Safe counter threshold against row disturbance in DRAM

1. Result

In the model of a DRAM bank used here, each activation of a row, the aggressor, disturbs the rows near it, the victims. A victim loses its data when the disturbance collected since its last restoration reaches a threshold N_th. The unit of disturbance is the effect of one activation of an adjacent row. An activation at distance j contributes w_j, with w_1 = 1, and the effect reaches b rows to each side. The summed weight of one side is

W = 1 + w_2 + … + w_b.   (1)

Every row is refreshed once in each refresh window of length t_W. Every row has a counter of its activations, and all counters are reset once per t_W. When a counter reaches T, all rows within distance b of its row are refreshed. This action is called a mitigation.

Under the premises of Section 2, no sequence of activations raises the disturbance of a victim above

D_max = 2m(T − 1)W + 1,   (2)

where m is the number of counter periods that one refresh window of the victim overlaps. The factor 2 counts the two sides of the victim. T − 1 is the number of activations that an aggressor can make in one counter period without causing a mitigation. The final 1 allows for the activation that causes the mitigation.

If the resets are not aligned with the refresh of the victim, m = 2. Safety for any relative timing of resets and refreshes is therefore guaranteed by

4(T − 1)(1 + w_2 + … + w_b) + 1 < N_th.   (3)

If the resets coincide with the refresh of the victim, m = 1, and the condition relaxes to

2(T − 1)(1 + w_2 + … + w_b) + 1 < N_th.   (4)

With ⌈x⌉ the smallest integer not below x, the largest thresholds that satisfy (3) and (4) are

T_un = ⌈(N_th − 1)/(4W)⌉,   T_al = ⌈(N_th − 1)/(2W)⌉.   (5)

The bound (2) is reached whenever the window has room for the activation sequences of Section 4. In that case the conditions are necessary as well as sufficient.

2. Premises and conventions

P1. Disturbance. The rows of the bank lie in a line and are numbered consecutively. An activation of row a adds w_j to the disturbance of rows a − j and a + j, for j = 1, …, b, where w_1 = 1 and 0 < w_j ≤ 1. It adds nothing to more distant rows. The contributions add linearly, do not depend on order or timing, and do not decay. The rows within distance b of a victim v, other than v itself, are called its neighbours. There are 2b of them, or fewer near an edge of the bank.

P2. Restoration and loss. A row is restored by its periodic refresh, by a mitigation that covers it, or by its own activation. A restoration sets its disturbance D to zero. The data are lost if D ≥ N_th at any moment, where N_th > 1. A row is safe if D < N_th throughout every permitted sequence of activations. N_th refers to the total from both sides: if two adjacent aggressors cause loss after N activations each, then N_th = 2N.

P3. Periodic refresh. Each row is refreshed at instants spaced by t_W. The open time interval between two successive periodic refreshes of a row is a window of that row. Refreshes, whether periodic or part of a mitigation, disturb no row and advance no counter.

P4. Counters. Each row has its own counter, which rises by one at each activation of that row. All counters are set to zero together at instants spaced by t_W. These instants are the resets, and the time between two successive resets is a counter period. A reset restores no row.

P5. Mitigation. The threshold T is a positive integer. An activation that brings its counter to T is a trigger, and every other activation is called ordinary. A trigger first deposits its disturbance. Then, before any other event, all rows within distance b of the aggressor are refreshed and the counter of the aggressor is set to zero. The other counters keep their values.

P6. Timing. All events are treated as instantaneous. Successive activations are at least a time τ apart. A reset may coincide with a periodic refresh, but no activation coincides with either. Operation starts with all counters and all disturbances at zero, and the start counts as a restoration of every row.

For a given victim, let δ be the delay from one of its periodic refreshes to the first reset at or after it, so that 0 ≤ δ < t_W. Refreshes and resets have the same period, so δ is the same in every window. The resets are aligned with that victim if δ = 0 and unaligned otherwise.

An exposure of the victim is the stretch of events between two successive restorations of it. A trigger precedes its own mitigation, so it belongs to the exposure that this mitigation ends. By P1 and P2, D starts each exposure at zero and does not decrease during it. It is therefore enough to bound the total disturbance deposited in one exposure.

3. Proof of the bound

Step 1. An exposure overlaps at most m counter periods.

A periodic refresh is a restoration, so none can lie inside an exposure. Each exposure is thus contained in one window of the victim. Measure time from the start of that window, which is then the interval 0 < t < t_W. The resets fall at t = δ + nt_W, with n an integer.

If δ = 0, the resets with n = 0 and n = 1 lie on the two ends of the window and none lies inside it. The window is a single counter period, and m = 1.

If 0 < δ < t_W, the reset with n = 0 lies inside the window. Those with n ≤ −1 lie before it, since δ − t_W < 0. Those with n ≥ 1 lie after it, since δ + t_W > t_W. The window is cut into two parts, of lengths δ and t_W − δ, and m = 2.

Call the part of an exposure that lies in one counter period a segment. An exposure has at most m segments.

Step 2. An exposure contains at most one trigger by a neighbour.

Suppose that a neighbour makes a trigger. The victim lies within distance b of it, so by P5 the victim is refreshed before any further event. The exposure ends there, and no second trigger can belong to it. Let d be the disturbance deposited by this trigger, with d = 0 if the exposure ends in another way. Since no weight exceeds 1,

0 ≤ d ≤ 1.   (6)

Rows that are not neighbours contribute nothing to D, whether or not their activations are triggers.

Step 3. In one segment a neighbour makes at most T − 1 ordinary activations.

Let the counter of the neighbour stand at c ≥ 0 when the segment begins, and let the neighbour make n ordinary activations in the segment. Its counter can be cleared in two ways: by a reset, or by a mitigation that it triggers itself. A reset cannot lie inside a segment, by the definition of a segment. A trigger by this neighbour ends the exposure, by Step 2, and so comes after all n activations. The counter therefore stands at c + n after them. None of them was a trigger, so c + n ≤ T − 1, and

n ≤ T − 1 − c ≤ T − 1.   (7)

The argument does not require the counter to be zero when the exposure begins. A count left over from earlier activations lowers the number that the neighbour can still make.

Step 4. Sum over segments, sides and distances.

Let L_kj and R_kj be the numbers of ordinary activations made in segment k by the rows at distance j on the left and on the right of the victim. They are taken as zero where the segment or the row does not exist. By the additivity in P1, the total disturbance of the exposure is

D = Σ_k Σ_j w_j (L_kj + R_kj) + d,   (8)

with k running from 1 to m and j from 1 to b. The weights are positive, so each count may be replaced by its upper bound (7), and d by its upper bound (6):

D ≤ Σ_k Σ_j 2(T − 1)w_j + 1 = 2m(T − 1) Σ_j w_j + 1.

The remaining sum is W, by (1). This proves (2).

Step 5. Safety.

By P2 the victim is safe if D_max < N_th. Putting m = 2 gives (3), and putting m = 1 gives (4). The bound for m = 2 is at least as large as that for m = 1, so (3) protects every row of the bank, whatever its value of δ.

4. Sequences that reach the bound

Take a victim with all 2b neighbours. Define a sweep as T − 1 activations of each neighbour, in any order. A sweep consists of

n_s = 2b(T − 1)   (9)

activations. If it starts with all counters at zero, it leaves the counter of each neighbour at T − 1 and causes no mitigation. It adds 2(T − 1)W to the disturbance of the victim. In both constructions below, the bank is kept idle until a periodic refresh of the victim, so that the counters are zero at that refresh, and the victim itself is not activated.

Aligned resets. After the refresh, make one sweep and then activate an adjacent row once more. This last activation is a trigger of weight 1, and it deposits its disturbance before the mitigation. The victim reaches 2(T − 1)W + 1, which is (2) with m = 1. At the closest spacing, the n_s + 1 activations span a time n_s τ, so the sequence fits into the window if

n_s τ < t_W.   (10)

Unaligned resets. After the refresh, make one sweep and wait for the reset. The reset returns the counters to zero, while the victim keeps its disturbance 2(T − 1)W. Make a second sweep and then activate an adjacent row once more. The victim reaches 4(T − 1)W + 1, which is (2) with m = 2. The first part of the window must hold n_s activations and the second part n_s + 1. Both fit if

n_s τ < min(δ, t_W − δ).   (11)

If (10) holds and (4) is violated, the first sequence destroys the data of an aligned victim. If (11) holds and (3) is violated, the second sequence destroys the data of an unaligned victim. The conditions are then necessary. In particular, when n_s τ < t_W/2, the delay δ = t_W/2 satisfies (11), so (3) is necessary for a guarantee that covers every delay.

5. The largest safe threshold

Solving D_max < N_th for T − 1 gives

T − 1 < x,   with x = (N_th − 1)/(2mW).

The largest integer strictly below x is ⌈x⌉ − 1, whether or not x is itself an integer. The condition is therefore equivalent to T ≤ ⌈x⌉, which gives (5) for m = 2 and m = 1. Because N_th > 1, x is positive, and at least T = 1 is allowed.

No larger threshold is safe, provided that the sequence of Section 4 built for T = ⌈x⌉ + 1 fits into the window. Run that sequence against any threshold above ⌈x⌉. No counter reaches the threshold before the last activation, so the victim collects 2m⌈x⌉W + 1. This is at least 2mxW + 1, which equals N_th.

The two thresholds in (5) are related. Write y = (N_th − 1)/(2W), so that T_al = ⌈y⌉ and T_un = ⌈y/2⌉. For an integer n, the statement n ≥ y/2 means 2n ≥ y. Since 2n is an integer, this is equivalent to 2n ≥ ⌈y⌉. The smallest such n is thus

T_un = ⌈T_al/2⌉.   (12)

Hence T_al is either 2T_un or 2T_un − 1. Alignment doubles the permitted threshold to within one count.

6. Consequences

Small misalignment. For an unaligned victim, call the shorter of the two parts of its window the gap, and let its length be s = min(δ, t_W − δ). A number n of activations fits into the gap if (n − 1)τ < s, so the gap holds at most

g = ⌈s/τ⌉

activations. If an exposure has two segments, one of them lies in the gap and contributes at most g, because no weight exceeds 1. The other contributes at most 2(T − 1)W + 1, by Steps 2 to 4. An exposure with a single segment obeys this last bound by itself. Together with (2) for m = 2, this gives

D ≤ 2(T − 1)W + 1 + min[g, 2(T − 1)W].   (13)

Suppose that the gap is the first part of the window, that g ≤ 2(T − 1), and that (n_s + g)τ < t_W. Then (13) is reached: share g activations between the two adjacent rows during the gap, giving neither more than T − 1, and run the aligned sequence after the reset. At spacing τ these g + n_s + 1 activations span a time (n_s + g)τ. Since (g − 1)τ < s ≤ gτ, a start close enough to the refresh puts the first g of them before the reset and the rest after it, all inside the window. In this range, each activation that fits between the refresh and the reset raises the worst disturbance by one unit.

Alignment of a whole bank. The reset is common to all counters, so δ = 0 holds for every row when all rows receive their periodic refresh at the instant of the reset. The same bound results if the refreshes and the reset are spread over an interval from which activations are barred. The part of each window that lies between the refresh and the reset within that interval then holds no activation. It contributes nothing to (8), and (4) protects the whole bank.

Order of trigger and mitigation. Let T ≥ 2, and change P5 so that an activation that would bring its counter to T is held back. The mitigation runs first and clears the counter. The activation is then carried out and is counted as the first of the new count. Every activation now leaves its counter at T − 1 or below, so (7) covers all activations of a segment and d = 0 in (8). The safety conditions become 4(T − 1)W < N_th for unaligned resets and 2(T − 1)W < N_th for aligned resets. Under P5 as first stated, the term 1 cannot be dropped. Whenever

N_th − 1 ≤ 2m(T − 1)W < N_th

and the sequence of Section 4 fits, the shortened condition holds, yet that sequence destroys the data.

Number of mitigations. Let t_W be a whole multiple of τ. A counter period then holds at most A = t_W/τ activations. All counters start the period at zero, and each mitigation uses up T activations of one row that count towards no other mitigation. With ⌊x⌋ the largest integer not above x, the number of mitigations per period is at most

M = ⌊A/T⌋.   (14)

Activating a single row A times reaches this number. Each mitigation refreshes at most 2b rows, so at most 2bM additional row refreshes are made per period. M does not increase with T, so the thresholds (5) give the smallest value of M among those allowed by (3) and (4).

7. Numerical illustration with aligned resets

Consider a model bank in which all rows are refreshed at the instant of the reset, so that m = 1 for every row. Its parameters are all assumed: a loss threshold N_th = 5000, a reach b = 3, weights w_2 = 0.25 and w_3 = 0.05, a window t_W = 32 ms and a least activation spacing τ = 50 ns. The results below belong to this model.

Equation (1) gives W = 1.30. Then (N_th − 1)/(2W) = 1922.69, and (5) gives

T_al = 1923.

In the worst sequence each neighbour is activated 1922 times, and one adjacent row is then activated once more. The victim collects:

from the two rows at distance 1, a disturbance of 3844.0;
from the two rows at distance 2, a disturbance of 961.0;
from the two rows at distance 3, a disturbance of 192.2;
from the trigger, a disturbance of 1.

The total is D_max = 4998.2, which is below N_th. The sweep has n_s = 11532 activations, and the sequence spans n_s τ = 0.577 ms. Condition (10) is met, so this total is reached.

The next threshold, T = 1924, is unsafe. Its sweep brings the victim to 4999.8, still below N_th, and the trigger then raises the disturbance to 5000.8. This sequence also fits into the window, so T_al is the largest safe threshold.

The safety of T_al depends on the alignment. If the reset follows the refresh by 75 ns, the gap holds g = 2 activations, and by (13) the victim reaches 5000.2 and loses its data. If the reset follows by half a window, (11) is met and the victim reaches 9995.4. To be safe for every delay, the threshold must be lowered to T_un = 962, for which (2) with m = 2 gives 4998.2.

The worst disturbance rises twice as steeply with T for unaligned resets as for aligned ones, and so reaches N_th = 5000 at about half the counter threshold. The two lines in the figure show the bound (2) for m = 2 and m = 1, with W = 1.30 held fixed. The thresholds T_un = 962 and T_al = 1923 are the last integers at which the respective lines lie below N_th.

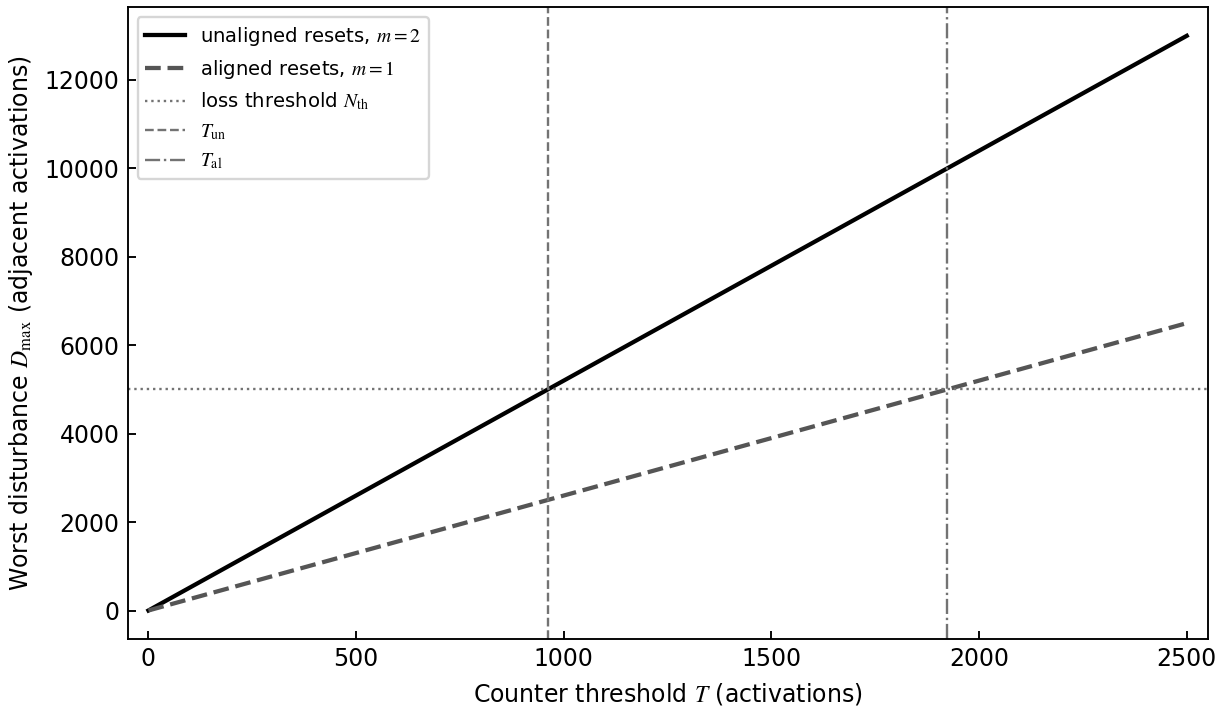

A counter period holds at most A = 640000 activations. By (14), the threshold T_un leads to at most 665 mitigations, or 3990 additional row refreshes, per period. With aligned resets and the threshold T_al, these limits fall to 332 mitigations and 1992 additional row refreshes.